## Arrest depth of a substrate crack driven by a tensile film

**The system.** A film of thickness $h$ carries a uniform tensile stress $\sigma$ and is bonded to a substrate that fills a half-space. Both are isotropic and linear elastic, with the same Young's modulus $E$ and Poisson's ratio $\nu$. The depth below the free surface is $x$. A crack occupies $y=0$, $0<x<a$, in plane strain, and $E'=E/(1-\nu^2)$. The stress intensity factor is defined by $\sigma_{yy}\to K_I/\sqrt{2\pi(x-a)}$ just ahead of the tip. The result to be derived, for $a\gg h$, is

$$K_I=\frac{2\pi}{\sqrt{\pi^2-4}}\,\frac{\sigma h}{\sqrt{\pi a}}=2.59\,\frac{\sigma h}{\sqrt{\pi a}}.\tag{1}$$

**Where the load comes from.** Before cracking, the plane $y=0$ carries the stress $\sigma$ in the film and none in the infinitely thick substrate. Cracking removes this traction. The change is the field of an unstressed half-space whose crack faces are pushed apart by a pressure $\sigma$ over $0<x<h$. The uncracked state has no singularity, so this pressure problem determines $K_I$. Each face receives a force $P=\sigma h$ per unit length of crack front.

**Why a quarter-plane suffices.** By mirror symmetry, keep $y>0$. Take polar coordinates about the crack mouth, with $\theta=0$ on the crack plane and $\theta=\pi/2$ on the free surface. The shear stress vanishes on $\theta=0$, and the normal displacement $v(r)$ there vanishes for $r>a$. The stresses follow from a biharmonic Airy function $\phi$:

$$\sigma_{rr}=\frac{\partial_r\phi}{r}+\frac{\partial_\theta^2\phi}{r^2},\qquad \sigma_{\theta\theta}=\partial_r^2\phi,\qquad \sigma_{r\theta}=-\partial_r\frac{\partial_\theta\phi}{r}.$$

### Route 1: the energy of two wedges

**What the middle distances see.** For $h\ll r\ll a$ the quarter-plane is a right-angled wedge with free faces, loaded at its apex by the force $P$ along $+y$. Every arc transmits this same force, which calls for stresses proportional to $1/r$. The biharmonic function $\phi=\tfrac12 r\theta\,(A\sin\theta-B\cos\theta)$ gives

$$\sigma_{rr}=\frac{A\cos\theta+B\sin\theta}{r},\qquad \sigma_{\theta\theta}=\sigma_{r\theta}=0,$$

and so leaves both faces free.

**Why two constants are needed.** The traction $\sigma_{rr}$ on an arc must cancel the applied force in both directions. Integrating $r\sigma_{rr}\cos\theta$ and $r\sigma_{rr}\sin\theta$ from $0$ to $\pi/2$ gives

$$\frac{\pi}{4}A+\frac12B=0,\qquad \frac12A+\frac{\pi}{4}B=-P,\tag{2}$$

so that $A=8P/(\pi^2-4)$ and $B=-4\pi P/(\pi^2-4)$.

**Where the logarithm comes from.** The energy density is $\sigma_{rr}^2/2E'$. By (2), the angular integral of $(A\cos\theta+B\sin\theta)^2$ is $A\cdot0+B\cdot(-P)$. The two wedges together therefore store, between radii $r_1$ and $r_2$,

$$2\cdot\frac{-BP}{2E'}\int_{r_1}^{r_2}\frac{dr}{r}=\frac{4\pi P^2}{(\pi^2-4)E'}\ln\frac{r_2}{r_1}.$$

**Why the two ends need not be solved.** Choose $r_1=\lambda h$ and $r_2=a/\lambda$, with $\lambda$ large and fixed, and let $a/h$ grow. Inside $r_1$, stresses scale as $P/h$ and areas as $h^2$. Outside $r_2$, a region that contains the tip, they scale as $P/a$ and $a^2$. Each end thus contributes $P^2/E'$ times a number independent of $a$ and $h$. The total energy per unit length of front is

$$U=\frac{4\pi P^2}{(\pi^2-4)E'}\left[\ln\frac ah+\text{const}+R\right],\tag{3}$$

where the remainder $R$ and $a\,\partial R/\partial a$ are taken to vanish as $h/a\to0$.

**From energy to $K_I$.** The energy released by cracking equals the work done in opening the faces, which by Clapeyron's theorem is $U$. The energy release rate at fixed pressure is $G=\partial U/\partial a$. Irwin's relation $G=K_I^2/E'$ then gives

$$K_I^2=\frac{4\pi P^2}{(\pi^2-4)\,a},$$

which is (1).

### Route 2: Mellin transform and Wiener–Hopf factorisation

**One power of $r$ at a time.** The Mellin transform resolves the field into modes $\phi=r^{1-p}\Phi(\theta)$ with complex $p$. Such a mode is biharmonic when $\Phi$ combines sines and cosines of $(p\pm1)\theta$. A free surface requires $\Phi=\Phi'=0$ at $\theta=\pi/2$, and zero shear on the crack plane requires $\Phi'(0)=0$. With $\psi=\pi/2-\theta$, $S=\sin(\pi p/2)$ and $C=\cos(\pi p/2)$, these conditions are met by

$$\Phi=S\,[\cos(p-1)\psi-\cos(p+1)\psi]-pC\left[\frac{\sin(p-1)\psi}{p-1}-\frac{\sin(p+1)\psi}{p+1}\right].$$

This has $\Phi(0)=2(p^2-S^2)/(p^2-1)$ and $\Phi'''(0)=4pSC$, primes on $\Phi$ denoting $\theta$-derivatives.

**How the opening follows from $\phi$.** Zero shear strain along $y=0$ gives $d^2v/dr^2=-\partial_y\varepsilon_{xx}$. Equilibrium gives $\partial_y\sigma_{yy}=0$ on that line, so Hooke's law yields

$$E'\frac{d^2v}{dr^2}=-\partial_y\nabla^2\phi=-\Phi'''(0)\,r^{-p-2}.\tag{4}$$

Hence $E'\,dv/dr=\Phi'''(0)\,r^{-p-1}/(p+1)$, while $\sigma_{\theta\theta}=p(p-1)\Phi(0)\,r^{-p-1}$. In each mode, therefore,

$$\sigma_{\theta\theta}=-k(p)\,E'\frac{dv}{dr},\qquad k(p)=\frac{\sin^2(\pi p/2)-p^2}{\sin\pi p}.$$

**One equation, two unknowns.** Put $\rho=r/a$ and $\eta=h/a\le1$. The unknown stress ahead of the tip and the unknown slope of the face have the transforms

$$T(p)=\int_1^\infty\sigma_{\theta\theta}\,\rho^p\,d\rho,\qquad D(p)=\int_0^1\frac{dv}{dr}\,\rho^p\,d\rho.$$

The pressure contributes $-Q(p)$ to the stress transform, with $Q=(P/a)\,\eta^p/(p+1)$. Thus

$$T(p)-Q(p)=-E'k(p)D(p).\tag{5}$$

Require the stress to decay at least as $r^{-2}$ and the slope to be bounded at the mouth. Then $T$ is analytic for $\operatorname{Re}p<1$ and $D$ for $\operatorname{Re}p>-1$, and (5) holds in the common strip.

**Why the kernel can be factorised.** Write

$$k=\tfrac12\tan\frac{\pi p}{2}\,L(p),\qquad L(p)=1-\frac{p^2}{\sin^2(\pi p/2)},\qquad L(0)=1-\frac4{\pi^2}.$$

For $p=p_1+ip_2$ with $|p_1|\le1$,

$$|\sin(\pi p/2)|^2=\sin^2(\pi p_1/2)+\sinh^2(\pi p_2/2)>|p|^2$$

except at $p=0,\pm1$. So $L$ has no zero in the closed strip apart from $p=\pm1$. It is even, and on the imaginary axis it is positive and tends to 1. Cauchy's integral for $\ln L$ then gives $L(p)=\Lambda(p)\Lambda(-p)$, where

$$\ln\Lambda(p)=\frac p\pi\int_0^\infty\frac{\ln L(i\tau)}{\tau^2+p^2}\,d\tau\qquad(\operatorname{Re}p>0).$$

The reflection formula of the gamma function splits the tangent, leaving

$$k(p)=\frac p4N(p)N(-p),\qquad N(p)=\frac{\Gamma(\frac12+\frac p2)}{\Gamma(1+\frac p2)}\,\Lambda(p).$$

Continued to $\operatorname{Re}p>-1$, $N$ is analytic and free of zeros, and $N\sim\sqrt{2/p}$ at large $|p|$. Its value at the origin needs no quadrature, because $\Lambda(0)^2=L(0)$:

$$N(0)=\sqrt{(\pi^2-4)/\pi}.\tag{6}$$

**How $K_I$ enters.** Divide (5) by $N(-p)$ and split $f=Q(p)/N(-p)$ into $f_++f_-$, with

$$f_+(p)=\frac1{2\pi i}\int_{c-i\infty}^{c+i\infty}\frac{f(s)}{p-s}\,ds,\qquad -1<c<0,\quad\operatorname{Re}p>c.$$

The parts $f_+$ and $f_-$ are analytic on the right and on the left respectively, and vanish at infinity there. Now

$$\frac{T(p)}{N(-p)}-f_-(p)=f_+(p)-\frac{E'}4\,pN(p)D(p).$$

The two sides are analytic in overlapping half-planes and define one entire function. The tip stress gives $T\sim K_I/\sqrt{-2ap}$, so the left side tends to $K_I/(2\sqrt a)$. The slope diverges as $(a-r)^{-1/2}$, so $D=O(p^{-1/2})$ and the right side is bounded. By Liouville's theorem the function is constant. Setting $p=0$ on the right gives

$$K_I=2\sqrt a\,f_+(0)=-\frac{P}{\pi i\sqrt a}\int_{c-i\infty}^{c+i\infty}\frac{\eta^s\,ds}{s(s+1)N(-s)}.\tag{7}$$

**Taking the deep-crack limit.** Move the contour to the right, past the pole at $s=0$. Further poles come from zeros of $k$, since $1/N(-s)=sN(s)/4k(s)$. There is none for $0<\operatorname{Re}s\le1$: at $s=1$ the numerator and denominator of $k$ vanish together and $k(1)=2/\pi$. The contour can therefore reach a line $\operatorname{Re}s=c'>1$. There the integrand falls as $|s|^{-3/2}$ and carries the factor $\eta^{c'}$, so

$$K_I=\frac{2P}{N(0)\sqrt a}\,\bigl[1+o(h/a)\bigr].\tag{8}$$

With (6), this is again (1).

**Why no term in $h/a$ appears.** The pressure is statically equivalent to the force $P$ at the mouth plus a couple $Ph/2$. A couple at the apex of the wedge has the field $\phi\propto\cos2\theta$, which leaves both faces free of traction. It has $\Phi'''(0)=0$, so by (4) and decay at infinity $v=0$ along the whole crack plane. It meets the conditions on both sides of the tip without a singularity and adds nothing to $K_I$.

**What happens at $a=h$.** For $\eta=1$ the part $f_+$ is the pole term of $f$ at $p=-1$, namely $\sigma/[(p+1)N(1)]$. Then $K_I=\sigma\sqrt{\pi h}/\Lambda(1)=1.99\,\sigma\sqrt h$. Equation (1) would give the smaller value $1.46\,\sigma\sqrt h$, so its condition $a\gg h$ cannot be dropped.

### The arrest depth

**Why the crack stops.** Once the tip is in the substrate, the force $P$ no longer grows with $a$, and (1) falls as $a^{-1/2}$. Let the crack advance quasi-statically while $K_I$ exceeds a constant substrate toughness $K_c$. It stops at

$$a_*=\frac{4\pi}{\pi^2-4}\left(\frac{\sigma h}{K_c}\right)^2=2.14\left(\frac{\sigma h}{K_c}\right)^2.\tag{9}$$

The arrest is stable, because further advance would lower $K_I$ below $K_c$. Consistency with $a_*\gg h$ requires $\sigma^2h/K_c^2\gg0.467$.

**A model oxide on fused silica.** Assume $\sigma=500$ MPa, $h=10$ µm, a common modulus $E'=70$ GPa and a substrate fracture energy $G_c=7$ J/m². Then $K_c=\sqrt{E'G_c}=0.70$ MPa m$^{1/2}$, and the model's arrest depth is $a_*=109$ µm, or 10.9 film thicknesses. Doubling either $\sigma$ or $h$ multiplies the depth by four.

The slope $-1/2$ of $K_I/K_c$ against $a$ on logarithmic axes sets this factor: at fixed $h=10$ µm and $K_c=0.70$ MPa m$^{1/2}$, the line given by (1) reaches $K_I=K_c$ at 109 µm for $\sigma=500$ MPa and at 437 µm for twice that stress. The lines apply only for $a\gg h$, and the exact values at $a=h$, shown as points, lie above them by a factor of 1.36.

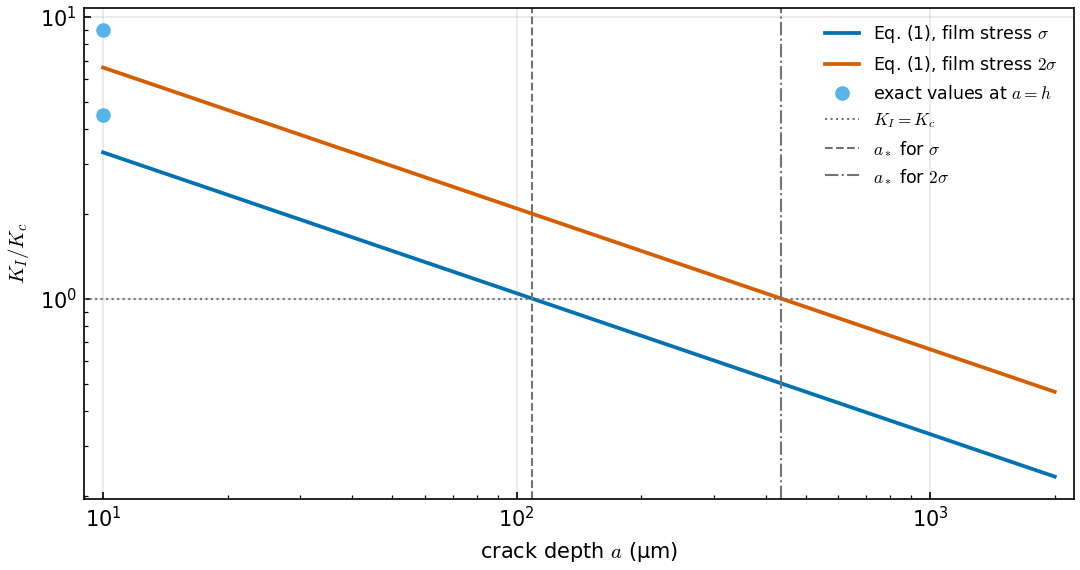

### What each route assumes

**Both.** The body is a linear elastic half-space with the same moduli throughout, in plane strain. The film stress is uniform and the film stays bonded. The crack is straight and normal to the surface, and its faces are free of traction in the cracked film and substrate. Equation (9) adds a constant toughness, growth without inertia, and an existing crack with $h\ll a<a_*$.

**Route 1.** The scales $h$ and $a$ are separated from the outset, and the wedge field fills the range between them. The remainder in (3) and its logarithmic derivative are assumed to vanish. Irwin's relation converts energy into $K_I$, so the tip field is never solved for, and the size of the correction is left undetermined.

**Route 2.** The solution has a bounded slope at the mouth, an inverse-square-root singularity at the tip and stresses that decay at least as $r^{-2}$. No energy balance is used. Equation (7) holds for any $a\ge h$, and $a\gg h$ enters at the last step, where (8) gives the order of the error.

**Where they meet.** The wedge stress varies as $1/r$, which is the power belonging to $p=0$. The determinant of the force balance (2) is $\pi^2/16-1/4=(\pi^2/16)\,L(0)$, so the factor $\pi^2-4$ enters both routes through the response of a right-angled wedge to a force at its apex.